# PASADENA and ALTADENA: density operators and signals

When both protons of a parahydrogen molecule are added to inequivalent sites of a product molecule, their spin order can be read out by nuclear magnetic resonance (NMR). In the **PASADENA** protocol the addition takes place in the high field of the spectrometer. In the **ALTADENA** protocol it takes place in a low field, and the product is then carried slowly into the high field. We derive the spin state that each protocol prepares, the resulting spectrum, and the gain over thermal equilibrium.

## 1. Premises and conventions

The protons have dimensionless spin-1/2 operators $\mathbf I_1$ and $\mathbf I_2$, with sum $\mathbf F=\mathbf I_1+\mathbf I_2$. The states $|\alpha\rangle$ and $|\beta\rangle$ have $z$ projections $+1/2$ and $-1/2$. The ensemble is described by a density operator $\rho$ of unit trace, and an observable $A$ has the mean value $\mathrm{Tr}(\rho A)$. A number added to an operator stands for that multiple of the identity.

In a field along $z$, the product pair has the Hamiltonian

$$H/\hbar=-\omega_1I_{1z}-\omega_2I_{2z}+\omega_J\,\mathbf I_1\cdot\mathbf I_2. \tag{1}$$

The Larmor frequencies $\omega_1$ and $\omega_2$ are positive. Their mean $\omega=(\omega_1+\omega_2)/2$ and their difference $\Delta=\omega_1-\omega_2$ are proportional to the field. The scalar coupling $\omega_J=2\pi J$ is nonzero and independent of the field, and it may have either sign.

The results hold under these premises:

1. The hydrogen gas has a fraction $x_p$ in the nuclear singlet state (parahydrogen). The rest is shared equally among the three triplet states (orthohydrogen).
2. Addition is pairwise and sudden: both protons enter the same product molecule with their spin state unchanged.
3. The product evolves under Eq. (1), without relaxation, chemical exchange or coupling to other nuclei. The field stays along $z$.
4. In the detection field the pair is weakly coupled: $|\omega_J|\ll|\Delta|\ll\omega$.
5. A short radio-frequency pulse rotates both spins by the same angle $\theta$ about $y$.
6. The reference sample has the same number of product molecules, in equilibrium at temperature $T$ in the detection field, with $\varepsilon=\hbar\omega/k_BT\ll1$.

## 2. The spin state of the gas

For total spin $S$, the operator $\mathbf I_1\cdot\mathbf I_2$ has the eigenvalue $[S(S+1)-3/2]/2$. This is $-3/4$ for the singlet $(|\alpha\beta\rangle-|\beta\alpha\rangle)/\sqrt2$ and $+1/4$ for the triplet. The projectors onto the two are therefore

$$P_S=\tfrac14-\mathbf I_1\cdot\mathbf I_2,\qquad P_T=\tfrac34+\mathbf I_1\cdot\mathbf I_2.$$

Weighting them according to premise 1 gives

$$\rho_0=x_pP_S+\frac{1-x_p}{3}P_T=\frac14-\eta\,\mathbf I_1\cdot\mathbf I_2,\qquad \eta=\frac{4x_p-1}{3}. \tag{2}$$

The order parameter $\eta$ is 0 when the four states are equally populated and 1 for pure parahydrogen. By premise 2, each product molecule starts in $\rho_0$. This state is invariant under a common rotation of both spins, so a pulse applied directly to it creates no magnetisation.

## 3. Reduction to one precessing vector

Define

$$K_x=I_{1x}I_{2x}+I_{1y}I_{2y},\quad K_y=I_{1y}I_{2x}-I_{1x}I_{2y},\quad K_z=\tfrac12(I_{1z}-I_{2z}).$$

These operators give zero on $|\alpha\alpha\rangle$ and $|\beta\beta\rangle$. On the pair $|\alpha\beta\rangle$, $|\beta\alpha\rangle$ they act as half the Pauli matrices, so $[K_x,K_y]=iK_z$ and cyclically. Since $\mathbf I_1\cdot\mathbf I_2=I_{1z}I_{2z}+K_x$, Eq. (1) becomes

$$H/\hbar=-\omega F_z+\omega_JI_{1z}I_{2z}+\Omega\,\mathbf n\cdot\mathbf K,$$

$$\Omega=\sqrt{\Delta^2+\omega_J^2},\qquad \mathbf n=(\omega_J,\,0,\,-\Delta)/\Omega. \tag{3}$$

Both $F_z$ and $I_{1z}I_{2z}$ are constant on that pair of states, so they commute with $\mathbf K$. The density operator therefore keeps the form

$$\rho=\tfrac14-\eta\,(I_{1z}I_{2z}+\mathbf p\cdot\mathbf K), \tag{4}$$

and Eq. (2) sets the initial vector to $\mathbf p=\mathbf e_x$, the unit vector along $x$.

Insert Eq. (4) into the Liouville–von Neumann equation $\dot\rho=-i[H/\hbar,\rho]$. The identity $[\mathbf n\cdot\mathbf K,\mathbf p\cdot\mathbf K]=i(\mathbf n\times\mathbf p)\cdot\mathbf K$ gives

$$\dot{\mathbf p}=\Omega\,\mathbf n\times\mathbf p. \tag{5}$$

Thus $\mathbf p$ precesses about $\mathbf n$ at the rate $\Omega$. The two protocols differ in how $\mathbf n$ behaves after the addition.

## 4. PASADENA: addition in high field

Here $\mathbf n$ is constant. For a molecule of age $t$, Eq. (5) has the solution

$$\mathbf p(t)=n_x\mathbf n+(\mathbf e_x-n_x\mathbf n)\cos\Omega t+(\mathbf n\times\mathbf e_x)\sin\Omega t. \tag{6}$$

The first term is stationary and has length $|\omega_J|/\Omega$. The other two form a rotating vector of length $|\Delta|/\Omega<1$.

Let molecules form at a constant rate during a time $\tau$, so that their ages are uniformly distributed between 0 and $\tau$. Averaging over the ages multiplies the length of the rotating vector by

$$\left|\frac1\tau\int_0^\tau e^{i\Omega t}\,dt\right|=\frac{2\,|\sin(\Omega\tau/2)|}{\Omega\tau}\le\frac{2}{\Omega\tau}.$$

The ensemble mean then obeys $|\bar{\mathbf p}|\le|\omega_J|/\Omega+2/(\Omega\tau)$. In the limit of weak coupling and $\Omega\tau\gg1$ it vanishes, and Eq. (4) becomes

$$\boxed{\rho_P=\tfrac14-\eta\,I_{1z}I_{2z}} \tag{7}$$

The states $|\alpha\beta\rangle$ and $|\beta\alpha\rangle$ each have the population $(1+\eta)/4$, and the other two each have $(1-\eta)/4$. The spins are correlated, but neither has a net polarisation.

## 5. ALTADENA: addition in low field, then transport

Let the addition take place where $|\Delta|\ll|\omega_J|$. In this limit $\mathbf n=\mathrm{sgn}(J)\,\mathbf e_x$. The initial vector lies along the precession axis, so molecules of all ages share the stationary value $\mathbf p=\mathrm{sgn}(J)\,\mathbf n$.

Raising the field turns $\mathbf n$ in the $xz$ plane. Differentiating the angle $\arctan(\omega_J/\Delta)$ gives the turning rate $|\omega_J\dot\Delta|/\Omega^2$. The level spacing $\Omega$ is at least $|\omega_J|$ throughout. The adiabatic theorem then says that $\mathbf p\cdot\mathbf n$ is conserved on a smooth ramp for which the turning is slow compared with the precession:

$$\kappa=\frac{|\omega_J\dot\Delta|}{\Omega^3}\ll1.$$

For an exponential ramp, $\Delta\propto e^{t/\tau_B}$, put $u=|\Delta/\omega_J|$. Then $\kappa=u(1+u^2)^{-3/2}/(|\omega_J|\tau_B)$, which peaks at $u=1/\sqrt2$ with the value

$$\kappa_{\max}=\frac{2}{3\sqrt3\,|\omega_J|\tau_B}. \tag{8}$$

In the adiabatic limit, $\mathbf p=\mathrm{sgn}(J)\,\mathbf n$ holds along the whole ramp. In the detection field, weak coupling turns Eq. (3) into $\mathbf n=-\mathrm{sgn}(\Delta)\,\mathbf e_z$. Hence $\mathbf p=-s\,\mathbf e_z$ with $s=\mathrm{sgn}(J\Delta)$, and

$$\boxed{\rho_A=\tfrac14-\eta\left[I_{1z}I_{2z}-\tfrac s2\,(I_{1z}-I_{2z})\right]} \tag{9}$$

The singlet population $x_p=(1+3\eta)/4$ now sits in $|\alpha\beta\rangle$ if $s=+1$, or in $|\beta\alpha\rangle$ if $s=-1$. The other three states each have $(1-\eta)/4$. The two spins carry equal and opposite polarisations.

## 6. From density operator to spectrum

The signal per molecule is $\mathrm{Tr}[\rho(t)(I_{1+}+I_{2+})]$, where $I_{k+}=I_{kx}+iI_{ky}$ and $t$ now counts from the pulse. Split each $I_{k+}$ according to the projection $m=\pm1/2$ of the partner spin:

$$A_{1m}=I_{1+}(\tfrac12+2mI_{2z}),\qquad A_{2m}=I_{2+}(\tfrac12+2mI_{1z}).$$

In the weak-coupling limit, the coupling in Eq. (1) reduces to $\omega_JI_{1z}I_{2z}$, and then $[H/\hbar,A_{km}]=-(\omega_k-m\omega_J)A_{km}$. The mean value of each $A_{km}$ thus oscillates at a single frequency, and the signal is

$$\sum_{k,m}a_{km}\,e^{-i\omega_{km}t},\qquad \omega_{km}=\omega_k-m\omega_J. \tag{10}$$

The spectrum consists of two doublets, each split by $|J|$ in frequency. The amplitude $a_{km}$ is the mean value of $A_{km}$ just after the pulse, and it measures the area of the line. Positive amplitudes are called absorption and negative ones emission.

To treat all cases together, take the state before the pulse as

$$\rho=\tfrac14+b_1I_{1z}+b_2I_{2z}+c\,I_{1z}I_{2z}.$$

The pulse replaces each $I_{kz}$ by $I_{kz}\cos\theta+I_{kx}\sin\theta$. A term has a nonzero trace with $A_{1m}$ if it is transverse in spin 1 and not transverse in spin 2. These terms are $b_1\sin\theta\,I_{1x}$ and $c\sin\theta\cos\theta\,I_{1x}I_{2z}$. Using $\mathrm{Tr}(I_{1x}A_{1m})=1/2$ and $\mathrm{Tr}(I_{1x}I_{2z}A_{1m})=m/2$, and likewise for spin 2, we obtain

$$a_{km}=\tfrac12\sin\theta\,(b_k+mc\cos\theta). \tag{11}$$

## 7. Signals and gains

**Thermal reference.** To first order in $\varepsilon$, and with premise 4, the Boltzmann state is $\tfrac14+\tfrac{\varepsilon}{4}F_z$. So $b_1=b_2=\varepsilon/4$ and $c=0$, and all four lines have the amplitude $(\varepsilon/8)\sin\theta$. We define the gain of a line relative to the largest thermal amplitude, the one at $\theta=90^\circ$:

$$G_{km}=\frac{a_{km}}{\varepsilon/8}.$$

**PASADENA.** Equation (7) has $b_1=b_2=0$ and $c=-\eta$. Equation (11) gives

$$a_{km}=-\frac{m\eta}{4}\sin2\theta,\qquad G_{km}=-2m\,\frac{\eta}{\varepsilon}\sin2\theta. \tag{12}$$

The two lines of each doublet have opposite signs, so the doublet is *antiphase* and its total area is zero. The signal vanishes at $90^\circ$ and is largest at $45^\circ$, where

$$\boxed{|G|_P=|\eta|\,\frac{k_BT}{\hbar\omega}}$$

**ALTADENA.** Put $\sigma_1=+1$ and $\sigma_2=-1$. Equation (9) has $b_k=\sigma_ks\eta/2$ and $c=-\eta$, so

$$a_{km}=\frac{\eta}{4}\sin\theta\,(\sigma_ks-2m\cos\theta),\qquad G_{km}=\frac{2\eta}{\varepsilon}\sin\theta\,(\sigma_ks-2m\cos\theta). \tag{13}$$

At $90^\circ$ the dependence on $m$ drops out. Each doublet is *in phase*, one in absorption and the other in emission, and

$$\boxed{|G|_A=2|\eta|\,\frac{k_BT}{\hbar\omega}}$$

For $0<\theta<90^\circ$, the lines with $2m=-\sigma_ks$ are the stronger pair, with magnitudes proportional to $\sin\theta\,(1+\cos\theta)$. By Eq. (10) they lie at a distance $(|\Delta|+|\omega_J|)/2$ from $\omega$, so they are the outer lines of the spectrum. The inner lines vary as $\sin\theta\,(1-\cos\theta)$.

## 8. Numerical illustration: an iridium dihydride

Model the dihydride of a Vaska-type iridium complex as two inequivalent hydride protons that obey premises 1–6, with all couplings to ligand nuclei set to zero. Assume a chemical-shift difference $\Delta/\omega$ of 5 ppm and a coupling $J$ of −5 Hz. The results below belong to this model.

The detection frequency $\omega/2\pi$ is 400 MHz, the temperature is 300 K, and the para fraction is 0.9. Then $\Delta/2\pi$ is 2000 Hz, $\eta$ is 0.867, and $s=-1$.

For PASADENA, the addition lasts 1 s. For ALTADENA, it takes place at a Larmor frequency of 4 kHz. The field then rises exponentially with a time constant $\tau_B$ of 0.3 s and reaches the detection value after 3.45 s. Each parameter that the derivation takes to be small is below 1/20:

| Condition | Parameter | Value |
|---|---|---|
| High temperature | $\varepsilon$ | 6.40 × 10⁻⁵ |
| Weak coupling at detection | $\lvert\omega_J/\Delta\rvert$ | 0.0025 |
| Averaging over ages | $2/(\Omega\tau)$ | 1.6 × 10⁻⁴ |
| Low field at addition | $\lvert\Delta/\omega_J\rvert$ | 0.0040 |
| Adiabatic ramp, Eq. (8) | $\kappa_{\max}$ | 0.041 |

Equations (10), (12) and (13) give the line positions and gains:

| Spin $k$ | Partner $m$ | Offset $(\omega_{km}-\omega)/2\pi$ in Hz | PASADENA gain, $45^\circ$ | ALTADENA gain, $90^\circ$ |
|---|---|---|---|---|
| 2 | $-1/2$ | -1002.5 | 1.35 × 10⁴ | 2.71 × 10⁴ |
| 2 | $+1/2$ | -997.5 | −1.35 × 10⁴ | 2.71 × 10⁴ |
| 1 | $-1/2$ | 997.5 | 1.35 × 10⁴ | −2.71 × 10⁴ |
| 1 | $+1/2$ | 1002.5 | −1.35 × 10⁴ | −2.71 × 10⁴ |

With the assumed negative coupling, each PASADENA doublet has its lower-frequency line in absorption and its higher-frequency line in emission, each with 1.35 × 10⁴ times the area of a thermal line. ALTADENA puts the whole lower-frequency doublet in absorption and the whole higher-frequency doublet in emission, each line with 2.71 × 10⁴ times the thermal area.

The outer and inner ALTADENA lines reach the same strength at a pulse angle of 90°, just where the PASADENA signal vanishes. The figure shows this by plotting the magnitudes of the gains in Eqs. (12) and (13) against $\theta$, with $\eta$ fixed at 0.867 and $\varepsilon$ at 6.40 × 10⁻⁵. At smaller angles the outer ALTADENA lines dominate and pass through a maximum at 60°, while all four PASADENA lines share one curve that peaks at 45°.

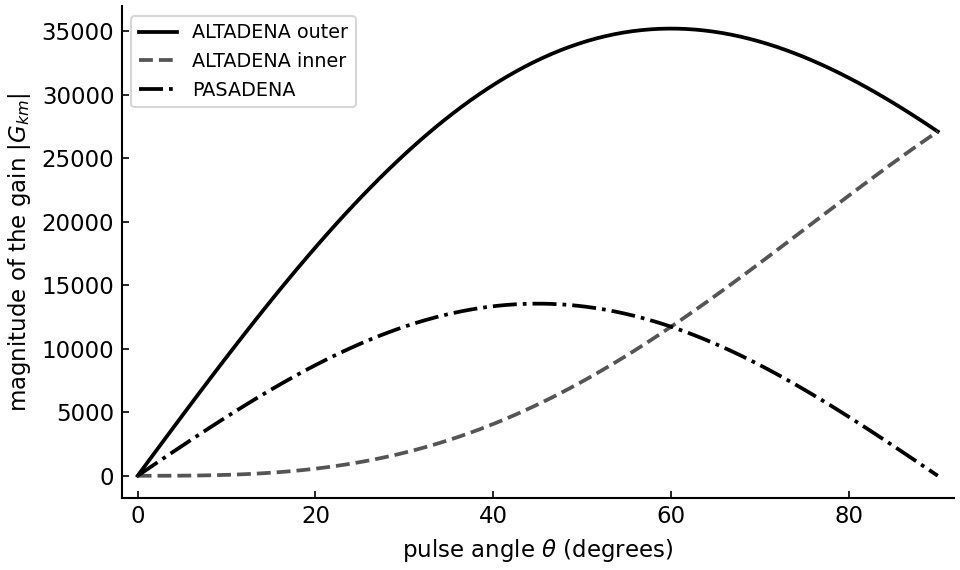

